# Linearising at the Dirac point in the nanotube strain coefficient

For a semiconducting carbon nanotube under small axial strain $\varepsilon$, the band gap changes at the rate

$$\frac{dE_g}{d\varepsilon}=s\,3\gamma_0(1+\nu)\cos 3\theta ,\qquad s=\begin{cases}+1,&(n-m)\bmod 3=1\\-1,&(n-m)\bmod 3=2\end{cases}\tag{1}$$

Here $\gamma_0$ is the hopping energy, $\nu$ the Poisson ratio and $\theta$ the chiral angle, from $0$ (zigzag) to $30^\circ$ (armchair). Equation (1) assumes that the allowed states at the gap lie so close to the Dirac point that the lowest order of the expansion there suffices. This page drops that assumption, derives the next order, and evaluates it for a (13,0) tube on a bent polyimide film.

## Premises and conventions

- There is one $\pi$ orbital per atom, with nearest-neighbour hopping and no overlap. The unstrained tube has the same hopping $\gamma_0>0$ on all bonds.
- Hopping varies as bond length to the power $-2$.
- Bonds follow the homogeneous strain: $\varepsilon$ along the axis, $-\nu\varepsilon$ around the circumference, no twist. Tension is $\varepsilon>0$.
- The $x$ axis runs around the circumference and $y$ along the tube. The three bonds from an atom, of length $a$, are
$$\boldsymbol\delta_j=a(\sin\chi_j,\cos\chi_j),\qquad \chi_j=\theta+2\pi j/3,\quad j=0,1,2 .$$
- The lattice vectors are $\mathbf a_1=\boldsymbol\delta_1-\boldsymbol\delta_2$ and $\mathbf a_2=\boldsymbol\delta_0-\boldsymbol\delta_2$. The circumference vector is $\mathbf C=n\mathbf a_1+m\mathbf a_2$ with $n\ge m\ge 0$.

The bands are $E=\pm|f|$ with

$$f(\mathbf k)=\sum_j t_j\,e^{i\mathbf k\cdot\boldsymbol\delta_j}.\tag{2}$$

The vectors in the exponent are the unstrained ones. They label Bloch phases between cells, and $|f|$ depends on their differences alone, which are lattice vectors. The condition $\mathbf k\cdot\mathbf C=2\pi\ell$, with integer $\ell$, is a condition on the same phases. Strain therefore enters through the hoppings $t_j$ and nowhere else:

$$t_j=\frac{\gamma_0}{(1+\varepsilon)^2\cos^2\chi_j+(1-\nu\varepsilon)^2\sin^2\chi_j}
=\gamma_0\left\{1-\varepsilon\left[(1-\nu)+(1+\nu)\cos2\chi_j\right]\right\}+O(\varepsilon^2).\tag{3}$$

## Where the assumption enters

At the Dirac point $\mathbf K$ the three phases are $e^{i\mathbf K\cdot\boldsymbol\delta_j}=\omega^j$ with $\omega=e^{2\pi i/3}$. They add to zero, so the unstrained sheet has no gap there. Write $\mathbf k=\mathbf K+(\kappa,k)$, where $\kappa$ is the circumferential and $k$ the axial distance from $\mathbf K$.

The phases give $\mathbf K\cdot\mathbf a_1=-2\pi/3$ and $\mathbf K\cdot\mathbf a_2=2\pi/3$, both modulo $2\pi$. Hence $\mathbf K\cdot\mathbf C=-2\pi(n-m)/3$ modulo $2\pi$, and the allowed line nearest to $\mathbf K$ has

$$\kappa=\frac{2\pi s}{3|\mathbf C|}.\tag{4}$$

The second Dirac point is the time-reversed partner of the first and gives the same gap.

The expansion of (2) needs these sums:

$$\sum_j\omega^je^{i\chi_j}=0,\quad \sum_j\omega^je^{-i\chi_j}=3e^{-i\theta},\quad \sum_j\omega^je^{2i\chi_j}=3e^{2i\theta},\quad \sum_j\omega^je^{-2i\chi_j}=0,\quad \sum_j\omega^je^{\pm3i\chi_j}=0 .$$

It is convenient to remove a phase and a factor by defining $G$ through $-e^{i\theta}f=\tfrac32\gamma_0G$. The gap is then $E_g=3\gamma_0\min_k|G|$.

**The assumption is made here.** Keep the unstrained part to first order in $(\kappa,k)$, and evaluate the strain part at $\mathbf K$ itself:

$$G\approx a\kappa-iak+\varepsilon(1+\nu)e^{3i\theta}.\tag{5}$$

The axial wave number $k$ can cancel the imaginary part, so the minimum is the modulus of the real part:

$$E_g\approx3\gamma_0\left|a\kappa+\varepsilon(1+\nu)\cos3\theta\right| .$$

Its derivative at $\varepsilon=0$ is (1). The mean change of hopping, the term $(1-\nu)$ in (3), has dropped out because it multiplies $\sum_j\omega^j=0$. That cancellation holds at $\mathbf K$, whereas the gap states sit at the distance $\kappa$ from it.

## The next order

Two kinds of term were dropped from (5): the second order in $(\kappa,k)$ without strain, and the first order in $(\kappa,k)$ multiplied by strain.

**Without strain.** The quadratic term of the exponential is $-\tfrac12\gamma_0\sum_j\omega^j(\kappa\,\delta_{jx}+k\,\delta_{jy})^2$. With the sums above it equals $\tfrac38\gamma_0a^2e^{2i\theta}(\kappa+ik)^2$. Its contribution to $G$ is

$$-\tfrac14a^2e^{3i\theta}(\kappa+ik)^2 .$$

**With strain.** The mean change of hopping rescales the linear term by $-\varepsilon(1-\nu)$. In the direction-dependent part, the products $\cos2\chi_j\cos\chi_j$ and $\cos2\chi_j\sin\chi_j$ split into angles $3\chi_j$, which sum to zero, and $\chi_j$, which do not. Together they add to $G$

$$\varepsilon\left[-(1-\nu)\,a(\kappa-ik)+\tfrac12(1+\nu)\,a(\kappa+ik)\right].$$

**Minimum over $k$.** At $\varepsilon=0$,

$$|G|^2=a^2(\kappa^2+k^2)-\tfrac12a^3\,\mathrm{Re}\left[e^{3i\theta}(\kappa+ik)^3\right]+\dots$$

Setting the $k$-derivative to zero gives $k_0=-\tfrac34a\kappa^2\sin3\theta$ to leading order. At this point $G$ has a small imaginary part:

$$\frac{G}{|G|}=s(1+i\eta),\qquad \eta=\left(\tfrac34-\tfrac14\right)a\kappa\sin3\theta=\tfrac12a\kappa\sin3\theta .$$

**Slope.** Since $\partial|G|/\partial k=0$ at $k_0$, the shift of the minimum with strain does not affect the first derivative of the gap. What remains is the explicit dependence on $\varepsilon$:

$$\frac{dE_g}{d\varepsilon}=3\gamma_0\,\frac{\mathrm{Re}(G^*\,\partial_\varepsilon G)}{|G|}
=3\gamma_0\,s\,\mathrm{Re}\left[(1-i\eta)\,\partial_\varepsilon G\right].$$

Insert $\partial_\varepsilon G$, keep terms up to first order in $a\kappa$, and use $s\kappa=|\kappa|$:

$$\boxed{\;\frac{dE_g}{d\varepsilon}=s\,3\gamma_0(1+\nu)\cos3\theta+E_1\left[\frac{1+\nu}{2}\left(1+\sin^23\theta\right)-(1-\nu)\right],\quad E_1=3\gamma_0a|\kappa|\;}\tag{6}$$

Here $E_1$ is the unstrained gap at lowest order.

## Reading the correction

The bracket in (6) has three sources:

| Term | Source |
|---|---|
| $-(1-\nu)$ | stretching lowers the mean hopping, and the gap scales with it |
| $+\tfrac12(1+\nu)$ | direction-dependent hopping changes the slope of the Dirac cone around the circumference |
| $+\tfrac12(1+\nu)\sin^23\theta$ | the unstrained cone is not circular, which turns the phase of $G$ at the gap |

The correction carries no factor $s$. At a given chiral angle it therefore has the same sign in both families of semiconducting tubes, whereas the lowest-order term has opposite signs in them.

The bracket vanishes when $\sin^23\theta=(1-3\nu)/(1+\nu)$. For an assumed Poisson ratio of 0.2, this happens at a chiral angle of 11.8°. Below that angle the correction is negative, above it positive. When $\cos3\theta$ is itself of order $a|\kappa|$, the two terms of (6) are of the same order, and (1) alone does not give the slope.

The correction to the slope, divided by $E_1$, is plotted against the chiral angle for three fixed Poisson ratios. Each curve rises from a negative value at the zigzag end to a positive one towards the armchair end, and a larger $\nu$ moves the zero to a smaller angle. The vertical line marks the zero for the assumed $\nu=$ 0.2.

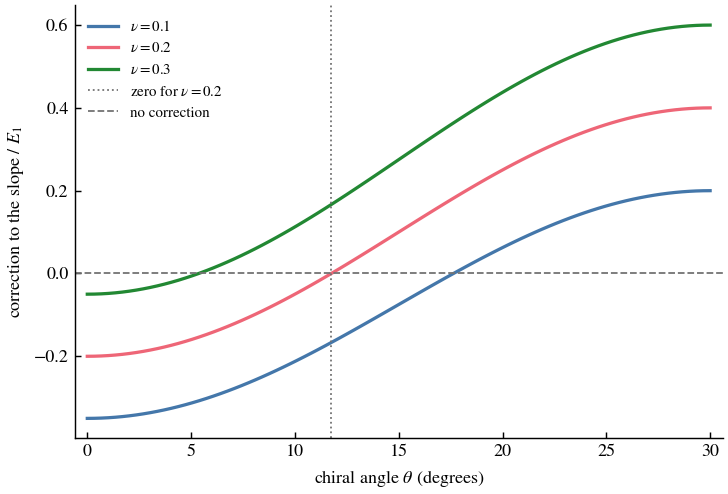

## Zigzag tubes: a closed form to compare with

For a zigzag tube $\theta=0$ and $|\mathbf C|=\sqrt3\,an$, so

$$a|\kappa|=\frac{2\pi}{3\sqrt3\,n},\qquad
\frac{dE_g}{d\varepsilon}\approx3\gamma_0\left[s(1+\nu)-\frac{1-3\nu}{2}\,a|\kappa|\right].\tag{7}$$

The expansion can be checked, because the same model has a closed gap here. Let $t_1$ be the hopping on the axial bond and $t_2$ that on the two slanted bonds. On the gap line the minimum over axial wave number lies at $k=0$, where

$$E_g=2\left|t_1-2t_2c\right|,\qquad c=\cos\left(\frac{\pi}{3}-\frac{s\pi}{3n}\right).$$

From (3), $dt_1/d\varepsilon=-2\gamma_0$ and $dt_2/d\varepsilon=-\tfrac12(1-3\nu)\gamma_0$ at zero strain. For $s=+1$ one has $2c>1$, and for $s=-1$ one has $2c<1$. Both cases combine into

$$\frac{dE_g}{d\varepsilon}=2s\gamma_0\left[2-c(1-3\nu)\right].\tag{8}$$

Putting $c=\tfrac12$ in (8) returns (1). Expanding $c$ to first order in $1/n$ gives $c=\tfrac12+\tfrac34a\kappa$ and returns (7). For zigzag tubes the assumption thus amounts to replacing $c$ by $\tfrac12$.

## Size for the (13,0) tube

Since $13=3\cdot4+1$, the tube has $s=+1$ and its gap opens under tension. The model uses an assumed hopping energy of 2.7 eV and the assumed Poisson ratio above. The expansion parameter is $a|\kappa|=$ 0.0930, and the unstrained gap from the closed form is 0.735 eV.

The (14,0) tube, with $s=-1$, is listed for comparison. All slopes are in meV per percent of strain.

| Tube | Lowest order (1) | Correction | Sum (7) | Closed form (8) |
|---|---|---|---|---|
| (13,0) | 97.20 | −1.507 | 95.69 | 95.73 |
| (14,0) | −97.20 | −1.399 | −98.60 | −98.63 |

For (13,0) the correction is −1.55% of the lowest-order slope. In both rows the sum (7) differs from the closed form by less than a tenth of the correction.

Two factors make the correction small here. One is $a|\kappa|$, which falls as $1/n$. The other is the partial cancellation in $1-3\nu$: the loss of mean hopping is offset in part by the change in cone slope. The relative correction for a zigzag tube is

$$-s\,\frac{1-3\nu}{2(1+\nu)}\,a|\kappa| ,$$

which vanishes at $\nu=\tfrac13$.

## On the bent film

Take a polyimide film of thickness $h=$ 0.025 mm, bent so that its mid-plane has radius $R=$ 5 mm. The tube lies on the convex face, along the direction of bending. Assume that the mid-plane is unstrained, that the tube does not alter the bending, that it takes up the full surface strain along its axis, and that it contracts sideways with its own $\nu$. The strain is then

$$\varepsilon=\frac{h}{2R},$$

which is 0.250%.

| Quantity | Value (meV) |
|---|---|
| Gap shift from (1) | 24.3 |
| Correction from (7) | −0.377 |
| Gap shift from the closed gap with the full strain dependence of $t_1$ and $t_2$ | 23.8 |

The last row also contains the curvature of the gap as a function of strain. At this bend that curvature contributes −0.110 meV, which is smaller in magnitude than the correction. The neighbouring allowed line still has the larger gap, so the line used here remains the one that sets the gap.

## What the correction does to a fit

Suppose the slope of this model tube is known and (1) is used to read off a parameter.

**Strain.** Dividing the initial, linear gap shift by the slope (1) gives a strain that is off by −1.51%.

**Poisson ratio.** Solving (1) for $\nu$ with known $\gamma_0$ gives 0.182 in place of 0.2, an error of −9.08%. The error grows because (1) depends on $1+\nu$: a relative slope error $r$ becomes a relative error $r(1+\nu)/\nu$ in $\nu$.

For zigzag tubes, (8) removes this error at no cost in parameters: it contains the same $\gamma_0$ and $\nu$ as (1), together with the known index $n$. For other chiral angles, (6) removes it to first order in $a|\kappa|$.